# Zone-centre valence levels and polarisation weights in wurtzite: margin comments

**The statement.** Let $z$ lie along the $c$ axis. At the zone centre the six valence states, three $p$-like orbitals times spin, obey

$$H=\Delta_1L_z^2+\Delta_2L_z\sigma_z+\Delta_3(L_x\sigma_x+L_y\sigma_y).$$

The levels are three doublets:

$$E_1=\Delta_1+\Delta_2\ (\Gamma_9),\qquad E_{2,3}=\frac{\Delta_1-\Delta_2}{2}\pm\sqrt{\left(\frac{\Delta_1-\Delta_2}{2}\right)^2+2\Delta_3^2}\ (\Gamma_7).$$

With $a^2=E_2/(E_2-E_3)$ and $b^2=1-a^2$, the strengths of the transitions from levels 1, 2, 3 to an $s$-like conduction level are

- $(\tfrac12,\ \tfrac{a^2}{2},\ \tfrac{b^2}{2})\,P_t^2$ for $\mathbf E\perp c$,
- $(0,\ b^2,\ a^2)\,P_z^2$ for $\mathbf E\parallel c$.

The comments below take $\Delta_3\neq0$, so that $E_2>0>E_3$.

**On the symbols.** $L$ is the dimensionless angular momentum with $L=1$, and $\sigma$ denotes Pauli matrices with eigenvalues $\pm1$, not spins $\pm\frac12$. The orbitals are $|{\pm1}\rangle=\mp(X\pm iY)/\sqrt2$ and $|0\rangle=Z$. Energies are electron energies, so the highest valence level has the largest $E$. Their zero is the $Z$ level before spin–orbit coupling.

**The smallest model.** Take one $p$ shell in an axial field, with a single spin–orbit constant $\lambda>0$:

$$H=\Delta L_z^2+\lambda\,\mathbf L\cdot\boldsymbol\sigma .$$

This is the statement's Hamiltonian with $\Delta_1=\Delta$ and $\Delta_2=\Delta_3=\lambda$. One $s$ orbital with spin serves as the conduction level.

**Why six states become blocks of one and two.** $H$ commutes with $J_z=L_z+\sigma_z/2$. The states $|1\uparrow\rangle$ and $|{-1}\downarrow\rangle$ have $J_z=\pm\frac32$ and no partner, so each is an eigenstate with energy $E_1=\Delta+\lambda$. For $J_z=\frac12$ there are two states, $|1\downarrow\rangle$ and $|0\uparrow\rangle$. Time reversal supplies an equal block for $J_z=-\frac12$.

**Where the $\sqrt2$ comes from.** With $L_\pm=L_x\pm iL_y$ and $\sigma_\pm=\sigma_x\pm i\sigma_y$,

$$L_x\sigma_x+L_y\sigma_y=\tfrac12(L_+\sigma_-+L_-\sigma_+).$$

Since $L_+|0\rangle=\sqrt2\,|1\rangle$ and $\sigma_-|\uparrow\rangle=2|\downarrow\rangle$, the matrix element between the two states is $\frac12\cdot\sqrt2\cdot2=\sqrt2$. In the order $|1\downarrow\rangle,|0\uparrow\rangle$ the block is

$$\begin{pmatrix}\Delta-\lambda&\sqrt2\lambda\\ \sqrt2\lambda&0\end{pmatrix},\qquad E^2-(\Delta-\lambda)E-2\lambda^2=0,$$

and therefore

$$E_{2,3}=\frac{\Delta-\lambda}{2}\pm\sqrt{\left(\frac{\Delta-\lambda}{2}\right)^2+2\lambda^2}.$$

**Where $a^2$ comes from.** Write the upper state as $a|1\downarrow\rangle+b|0\uparrow\rangle$. The second row of the eigenvalue equation gives $\sqrt2\lambda\,a=E_2b$, so

$$a^2=\frac{E_2^2}{E_2^2+2\lambda^2}.$$

The product of the roots is $E_2E_3=-2\lambda^2$. Inserting it gives $a^2=E_2/(E_2-E_3)$. The lower state is orthogonal, $-b|1\downarrow\rangle+a|0\uparrow\rangle$, which exchanges the weights.

A second route confirms this. $\Delta$ multiplies $L_z^2$, whose expectation value in the upper state is $a^2$. The Hellmann–Feynman theorem then gives $a^2=\partial E_2/\partial\Delta$, and differentiation of the root returns the same fraction.

**A trap in the energy zero.** The fraction for $a^2$ uses the vanishing diagonal element of $Z$. If all levels are shifted so that $Z$ sits at $E_Z$, it becomes $a^2=(E_2-E_Z)/(E_2-E_3)$. Setting the valence maximum to zero and keeping the unshifted fraction would give $a^2=0$ whenever level 2 is the maximum.

**What the strengths count.** Let $P_t=|\langle S|p_x|X\rangle|=|\langle S|p_y|Y\rangle|$ and $P_z=|\langle S|p_z|Z\rangle|$, with the other elements between $S$ and the $p$ orbitals zero by symmetry. Fix the conduction spin, say $\uparrow$, and sum the squared matrix elements over both states of a valence doublet. For linear polarisation at angle $\theta$ to $c$:

- Level 1 contributes through $|1\uparrow\rangle$, with strength $\frac12P_t^2\sin^2\theta$.
- Level 2 contributes $b^2P_z^2\cos^2\theta$ through the $|0\uparrow\rangle$ part of one state, and $\frac12a^2P_t^2\sin^2\theta$ through the $|{-1}\uparrow\rangle$ part of its time-reversed partner.
- Level 3 follows from level 2 by exchanging $a^2$ and $b^2$.

The two terms of level 2 belong to different states of the doublet, so they add without interference. The sign of $b/a$ drops out. Summed over the three levels, the strengths are $P_t^2$ for $\mathbf E\perp c$ and $P_z^2$ for $\mathbf E\parallel c$. Summing over both conduction spins as well would double every entry.

**Which level is on top.** Multiplying out the two differences gives

$$(E_1-E_2)(E_1-E_3)=2\lambda\Delta .$$

For $\lambda>0$ and $\Delta<0$ the product is negative, so $\Gamma_9$ lies between the two $\Gamma_7$ levels, and the valence maximum is level 2. For $\Delta>0$ the product is positive. Since $E_1=\Delta+\lambda$ then exceeds the mean $(\Delta-\lambda)/2$ of the other two, $\Gamma_9$ is the maximum.

The $\Gamma_9$ level crosses the upper $\Gamma_7$ level at $\Delta=0$, while the two $\Gamma_7$ levels stay apart. The curves are the three levels of the smallest model against $\Delta$, with all energies in units of $\lambda>0$.

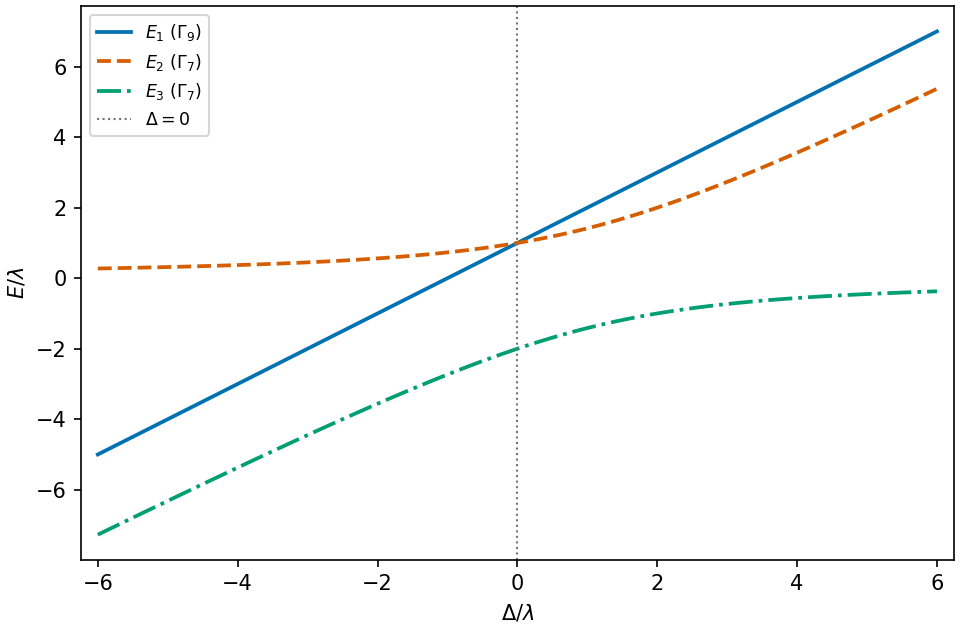

**Numbers for an AlN-like model.** Take the assumed values $\Delta=$ −0.2 eV and $\lambda=$ 6 meV. Place the conduction level above the valence maximum by the gap of AlN, 6.015 eV (compiled value, room temperature, Feneberg 2010). Transition energies are differences of one-electron levels. The splittings and weights are those of the model.

| Level | $E$ (meV) | Transition (eV) | $\mathbf E\perp c$, in $P_t^2$ | $\mathbf E\parallel c$, in $P_z^2$ |
|---|---|---|---|---|
| 2, $\Gamma_7$ | 0.349 | 6.015 | 8.44 × 10⁻⁴ | 0.998 |
| 1, $\Gamma_9$ | −194 | 6.209 | 1/2 | 0 |
| 3, $\Gamma_7$ | −206 | 6.222 | 0.499 | 0.00169 |

The lowest transition is thus polarised mainly along $c$. If $P_t=P_z$ is assumed, its strength for $\mathbf E\perp c$ is 8.45 × 10⁻⁴ times that for $\mathbf E\parallel c$.

**Why the admixture is small here.** The weight can also be written as

$$a^2=\frac12\left[1+\frac{\Delta-\lambda}{\sqrt{(\Delta-\lambda)^2+8\lambda^2}}\right].$$

For $\Delta<0$ its expansion in $\lambda$ begins with $2\lambda^2/\Delta^2$. This leading term is 0.00180 for the numbers above, against 0.00169 from the full formula.

**A check at $\Delta=0$.** The model is then isotropic. The levels become $E_1=E_2=\lambda$ and $E_3=-2\lambda$, with $a^2=\frac13$. The fourfold upper level has total strength $\frac12+\frac16=\frac23$ in units of $P_t^2$ for $\mathbf E\perp c$, and $\frac23$ in units of $P_z^2$ for $\mathbf E\parallel c$. With $P_t=P_z$ the two polarisations agree, as isotropy demands. A missing factor of $\frac12$ in the perpendicular row would break this equality.

**Back to the general statement.** Hexagonal symmetry permits $\Delta_2\neq\Delta_3$. The block becomes

$$\begin{pmatrix}\Delta_1-\Delta_2&\sqrt2\Delta_3\\ \sqrt2\Delta_3&0\end{pmatrix}.$$

The diagonal element of $Z$ is still zero and the product of the roots is $-2\Delta_3^2$, so each step for $a^2$ carries over, and so does the counting of strengths. Setting $\Delta_2=\Delta_3=\lambda$ returns the model's formulas term by term.

The order of the levels does change its criterion:

$$(E_1-E_2)(E_1-E_3)=2\left[\Delta_2(\Delta_1+\Delta_2)-\Delta_3^2\right].$$

$\Gamma_9$ lies between the $\Gamma_7$ levels when $\Delta_2(\Delta_1+\Delta_2)<\Delta_3^2$. The sign of $\Delta_1$ alone decides this in the model with $\lambda>0$, because there the terms $\Delta_2^2$ and $\Delta_3^2$ cancel.